# Inert-gas dependence of the limiting oxygen concentration

## Statement

A fuel vapour, oxygen and an inert gas are premixed at temperature $T_0$. One mole of fuel needs $\nu$ moles of oxygen for complete combustion. The **limiting oxygen concentration** (LOC) is the smallest oxygen mole fraction of any flammable mixture, taken over all fuel fractions.

**Premises**

1. All components are ideal gases before and after combustion. The mixture burns adiabatically at constant pressure, and kinetic energy is left out of the balance.
2. Combustion runs to carbon dioxide and water vapour until the fuel or the oxygen is used up. The surplus reactant and the inert gas stay chemically unchanged.
3. A mixture counts as flammable if its adiabatic flame temperature is at least a limit temperature $T_L>T_0$. The same $T_L$ holds for every inert gas and every fuel fraction.

**Conventions**

- $Q>0$ is the heat released per mole of fuel by the reaction at $T_0$, with product water as vapour.
- $H_j=\int_{T_0}^{T_L}c_j\,dT$ is the molar enthalpy rise of gas $j$, with molar heat capacity $c_j>0$ at constant pressure. The indices are $I$ for the added inert gas, $N$ for nitrogen, $O$ for oxygen and $F$ for fuel vapour.
- $H_p$ is the enthalpy rise, from $T_0$ to $T_L$, of the combustion products of one mole of fuel.
- $B=Q-H_p$ is the heat budget left for diluents, with $B>0$.
- Mole fractions refer to the unburnt gas and include any steam (wet basis).

**Result.** If $H_F\ge H_I$, a stoichiometric mixture attains the LOC; it holds $m$ moles of inert gas per mole of fuel:

$$m=\frac{Q-H_p}{H_I},\qquad \mathrm{LOC}=\frac{\nu}{1+\nu+m}.$$

For a given fuel, $T_0$ and $T_L$, an inert gas with a larger enthalpy rise $H_I$ has a higher LOC. If the oxygen comes from air with $r$ moles of nitrogen per mole of oxygen, and $B\ge r\nu H_N$, then

$$\mathrm{LOC}=\frac{\nu}{1+(1+r)\nu+s},\qquad s=\frac{B-r\nu H_N}{H_I},$$

where $s$ is the amount of inert gas added per mole of fuel.

Problems 1 to 4 prove these statements. Problem 5 applies them to a model of isopropanol vapour inerted with steam.

## Problem 1: How much inert gas brings the flame to the limit?

One mole of fuel, $\nu$ moles of oxygen and $m$ moles of inert gas burn under the premises.

(a) Find the $m$ for which the flame temperature equals $T_L$.

(b) Evaluate $H_j$ for a heat capacity $c_j=a_j+b_j(T-T_0)$.

### Solution

**Answer.** (a) $m=(Q-H_p)/H_I$. A smaller $m$ gives a flame hotter than $T_L$, a larger $m$ a cooler one. (b) With $\Delta=T_L-T_0$,

$$H_j=a_j\Delta+\tfrac12 b_j\Delta^2.$$

**Proof.** (a) At constant pressure and without heat loss, the enthalpy of the burnt gas equals that of the unburnt gas. Enthalpy is a state function, so the change may be computed along a path of two steps.

- The reaction runs at $T_0$. The enthalpy changes by $-Q$.
- The burnt gas is heated from $T_0$ to the flame temperature. For a flame temperature of $T_L$ the enthalpy changes by $H_p+mH_I$.

The two changes add to zero:

$$-Q+H_p+mH_I=0 .$$

Solving for $m$ gives the answer. For a smaller $m$, heating the burnt gas to $T_L$ takes less than $Q$. The remaining heat raises the temperature further, because all heat capacities are positive. For a larger $m$, the heat $Q$ is used up before $T_L$ is reached.

(b) Put $t=T-T_0$. Then $H_j=\int_0^{\Delta}(a_j+b_jt)\,dt$, which is the stated expression.

## Problem 2: How does the inert gas change the oxygen fraction at the limit?

Let $x$ be the oxygen fraction of the stoichiometric mixture at the limit. Express $x$ through $H_I$. Find its direction of change and its relative sensitivity when one inert gas is replaced by another. The fuel, $T_0$ and $T_L$ stay the same, so $\nu$ and $B$ are fixed.

### Solution

**Answer.**

$$x=\frac{\nu H_I}{(1+\nu)H_I+B},\qquad \frac{dx}{dH_I}=\frac{\nu B}{[(1+\nu)H_I+B]^2}>0,$$

$$\frac{d\ln x}{d\ln H_I}=\frac{m}{1+\nu+m}.$$

The relative sensitivity is the mole fraction of inert gas in the mixture.

**Proof.** The mixture holds $1+\nu+m$ moles, of which $\nu$ are oxygen. Hence $x=\nu/(1+\nu+m)$. Inserting $m=B/H_I$ and multiplying numerator and denominator by $H_I$ gives the first formula.

The quotient rule gives the numerator of the derivative:

$$\nu[(1+\nu)H_I+B]-\nu H_I(1+\nu)=\nu B .$$

It is positive because $B>0$. Multiplying the derivative by $H_I/x$ gives

$$\frac{d\ln x}{d\ln H_I}=\frac{B}{(1+\nu)H_I+B}=\frac{m}{1+\nu+m}.$$

The cause of the rise is a smaller amount of diluent. An inert gas that takes up more heat per mole reaches the limit with fewer moles, and fewer moles dilute the oxygen less.

The heat capacity enters through its integral. If one inert gas has the larger heat capacity at every temperature between $T_0$ and $T_L$, it has the larger $H_I$ and therefore the larger $x$.

## Problem 3: What changes when the oxygen comes from air?

Each mole of oxygen now brings $r$ moles of nitrogen. Find the amount $s$ of added inert gas and the oxygen fraction $x$ at the limit for the stoichiometric mixture. Compare $x$ with the values for nitrogen alone and for the added inert gas alone as diluent.

### Solution

**Answer.** For $B\ge r\nu H_N$,

$$s=\frac{B-r\nu H_N}{H_I},\qquad x=\frac{\nu}{1+(1+r)\nu+s}.$$

If $H_I>H_N$, $r>0$ and $s>0$, then $x$ lies between the lower value for nitrogen alone and the higher value for the added inert gas alone.

**Proof.** The burnt gas contains the combustion products, $r\nu$ moles of nitrogen and $s$ moles of added inert gas. The balance of Problem 1 becomes

$$Q=H_p+r\nu H_N+sH_I ,$$

which gives $s$. The condition $B\ge r\nu H_N$ makes $s$ non-negative. The unburnt gas holds one mole of fuel, $\nu$ of oxygen, $r\nu$ of nitrogen and $s$ of added inert gas. Their sum is the denominator of $x$.

For the comparison, let $D=r\nu+s$ be the total amount of diluent. With $B=r\nu H_N+sH_I$,

$$D-\frac{B}{H_N}=s\left(1-\frac{H_I}{H_N}\right)<0,\qquad
D-\frac{B}{H_I}=r\nu\left(1-\frac{H_N}{H_I}\right)>0 .$$

So $B/H_I<D<B/H_N$. The two bounds are the amounts of diluent for the added inert gas alone and for nitrogen alone. Since $x=\nu/(1+\nu+D)$ falls as $D$ grows, the order of the oxygen fractions is reversed, as stated.

## Problem 4: Why does a stoichiometric mixture attain the LOC?

Show that no flammable mixture of fuel, air and added inert gas has a smaller oxygen fraction than the stoichiometric mixture of Problem 3, provided $H_F\ge H_I$ and $B\ge r\nu H_N$.

### Solution

**Answer.** Surplus air raises the oxygen fraction at the limit. Surplus fuel raises it if $H_F>H_I$ and leaves it unchanged if $H_F=H_I$. The LOC is therefore the $x$ of Problem 3. Setting $r=0$ gives the LOC for oxygen diluted by the inert gas alone.

**Proof.** *Reduction to the limit.* Take a mixture with a flame hotter than $T_L$. Adding inert gas lowers its flame temperature continuously towards $T_0$, so some addition brings it to $T_L$. The addition also lowers the oxygen fraction. Every mixture hotter than the limit thus has more oxygen than some mixture at the limit, and it suffices to compare mixtures at the limit.

Count amounts per mole of fuel burnt, and let $N=1+(1+r)\nu+s$ be the total for the stoichiometric mixture.

*Surplus air.* Let the mixture contain $e>0$ moles of surplus oxygen and the accompanying $re$ moles of nitrogen. They take up the heat $e(H_O+rH_N)$. With

$$g=\frac{H_O+rH_N}{H_I}>0,$$

the added inert gas must shrink to $s_e=s-eg$. The total becomes $N_e=N+e(1+r-g)$, and the oxygen fraction is $x_e=(\nu+e)/N_e$. Its difference from $x=\nu/N$ is

$$x_e-x=\frac{e\,[N-\nu(1+r-g)]}{N N_e}=\frac{e\,(1+s+\nu g)}{N N_e}>0 .$$

*Surplus fuel.* Let $f>0$ moles of fuel remain unburnt. They take up the heat $fH_F$, so the added inert gas shrinks to $s_f=s-fH_F/H_I$. The total becomes $N_f=N-f(H_F/H_I-1)$, while the oxygen stays at $\nu$. Hence

$$\frac{\nu}{N_f}-\frac{\nu}{N}=\frac{\nu f\,(H_F/H_I-1)}{N N_f}\ge 0 .$$

By premise 2, fuel and oxygen cannot both be left over, so the two cases cover all non-stoichiometric mixtures.

*A second consequence.* Both $s_e$ and $s_f$ are smaller than $s$, while the amount of air is larger in the first case and equal in the second. The stoichiometric mixture therefore also has the largest ratio of added inert gas to air among mixtures at the limit.

## Problem 5: Isopropanol vapour inerted with steam

A solvent exhaust at $T_0=$ 400 K carries a model vapour with the formula of isopropanol, $\mathrm{C_3H_8O}$. It mixes with model air of oxygen fraction $y=$ 0.21, the rest being nitrogen. Steam is the added inert gas, and all components remain gaseous.

The model uses an assumed limit temperature $T_L=$ 1500 K and an assumed heat of combustion $Q=$ 1900 kJ/mol. The heat capacities have the form of Problem 1(b), with the assumed coefficients $a_j$ and $b_j$ in the table. The last column follows from them.

| Gas | $a_j$ in J/(mol K) | $b_j$ in J/(mol K²) | $H_j$ in kJ/mol |
|---|---:|---:|---:|
| Nitrogen | 29 | 0.005 | 34.9 |
| Steam | 34 | 0.012 | 44.7 |
| Carbon dioxide | 42 | 0.02 | 58.3 |
| Fuel vapour | 110 | 0.08 | 169 |

Find (a) the LOC, (b) the steam fraction that makes an air–steam blend safe against any admixture of the vapour within the model, and (c) the sensitivity of the LOC to the enthalpy rise of steam.

### Solution

**Answer.** (a) The model LOC is 0.103, on the wet basis. (b) The blend must contain a steam fraction above 0.500. (c) A rise of $H_S$ by one percent raises the LOC by 0.579 percent, to first order.

**Proof of (a).** The balanced reaction is

$$\mathrm{C_3H_8O}+\tfrac92\,\mathrm{O_2}\rightarrow 3\,\mathrm{CO_2}+4\,\mathrm{H_2O},$$

so $\nu=9/2$. The products of one mole of fuel take up

$$H_p=3H_C+4H_S,$$

where $C$ stands for carbon dioxide and $S$ for steam. This gives $H_p=$ 353.5 kJ/mol and a heat budget $B=$ 1546.5 kJ/mol.

The air brings $r=(1-y)/y=$ 3.76 moles of nitrogen per mole of oxygen. The nitrogen takes up $r\nu H_N=$ 591.2 kJ/mol, which is less than $B$. The rest of the budget is left for steam:

$$s=\frac{B-r\nu H_N}{H_S}.$$

The result is $s=$ 21.4 moles of steam per mole of fuel. The unburnt gas holds $N=1+(1+r)\nu+s=$ 43.8 moles, and $\mathrm{LOC}=\nu/N=$ 0.103. The table gives $H_F>H_S$, so Problem 4 applies and this value is the minimum over all fuel fractions.

The heat balance confirms the amounts. At $T_L$ the carbon dioxide has taken up 174.9 kJ, all the water vapour 1133.9 kJ and the nitrogen 591.2 kJ per mole of fuel. The sum is $Q$.

The choice of diluent orders the model's limits as Problems 2 and 3 require:

| Diluent of the oxygen | LOC |
|---|---:|
| Nitrogen alone | 0.0904 |
| Nitrogen of the air plus added steam | 0.103 |
| Steam alone | 0.112 |

The first row also describes air with added nitrogen, because the formula of Problem 3 with $H_I=H_N$ gives the total diluent $r\nu+s=B/H_N$. Steam takes up more heat per mole than nitrogen, so its limit lies at the higher oxygen fraction.

The plot below shows the model LOC against the enthalpy rise $H_I$ of the inert gas, for oxygen diluted by that gas alone and for air with the gas added; the heat budget $B=$ 1546.5 kJ/mol, $\nu=9/2$ and the air's oxygen fraction $y=$ 0.21 are held fixed. Both curves rise with $H_I$ and cross at $H_I=H_N$, where the added gas takes up as much heat per mole as nitrogen. The curve for air is the flatter one, because its nitrogen takes up a fixed part of the heat budget.

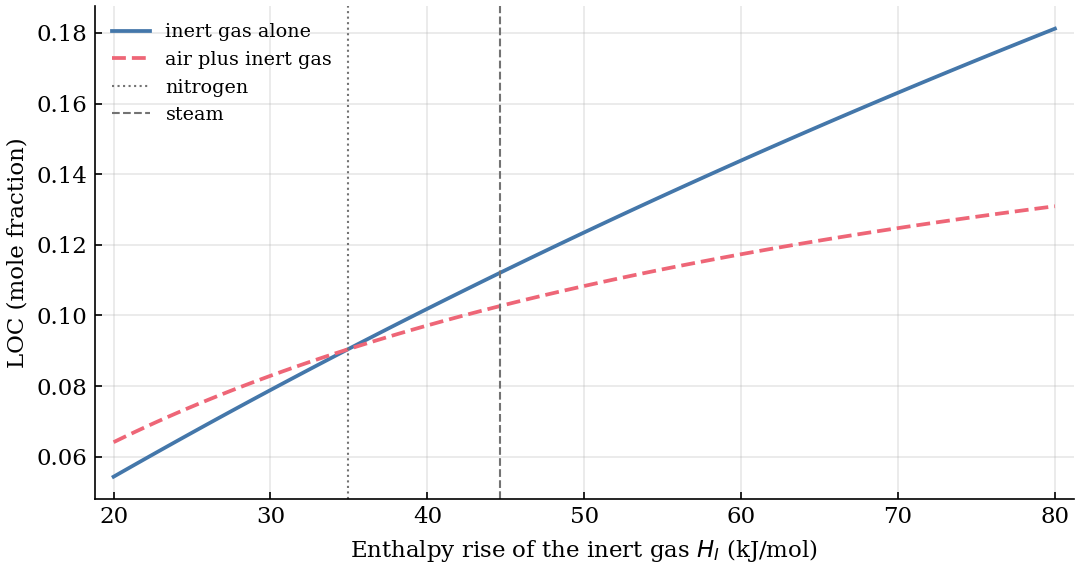

**Proof of (b).** Let $w$ be the steam fraction of the blend before vapour enters. By Problem 4, the stoichiometric mixture has the largest steam-to-air ratio at the limit. A mixture hotter than the limit reaches it by adding steam, so its own ratio is smaller still. No admixture of vapour is flammable if

$$w>w^*=\frac{s}{s+(1+r)\nu}.$$

This gives $w^*=$ 0.500. At $w=w^*$ the stoichiometric admixture reaches $T_L$, so the bound cannot be lowered.

Holding the oxygen fraction of the blend, $(1-w)y$, below the LOC demands more steam:

$$w>1-\frac{\mathrm{LOC}}{y},$$

which is 0.511. This condition is sufficient, since vapour entering the blend lowers the oxygen fraction further. It is stricter than $w>w^*$ because it leaves out the dilution by the vapour itself.

The oxygen fraction must be taken on the wet basis. If the steam is removed from a sample of the blend before the measurement, the reading is $(1-w)y/(1-w)=y$ for every $w<1$. Such a reading does not show whether the blend is inerted.

**Proof of (c).** Steam is both the inert gas and a combustion product, so a change of $H_S$ also changes $H_p$. Inserting $H_p=3H_C+4H_S$ into $s$ gives

$$s+4=\frac{Q-3H_C-r\nu H_N}{H_S}.$$

The numerator does not contain $H_S$. Hence $ds/d\ln H_S=-(s+4)$, and with $\mathrm{LOC}=\nu/N$,

$$\frac{d\ln\mathrm{LOC}}{d\ln H_S}=-\frac1N\frac{ds}{d\ln H_S}=\frac{s+4}{N}.$$

The value is 0.579. It is larger than the steam fraction $s/N=$ 0.488 of the unburnt mixture, because the four moles of product water share the change. The positive sign shows that a larger heat capacity of steam raises the LOC in this case too.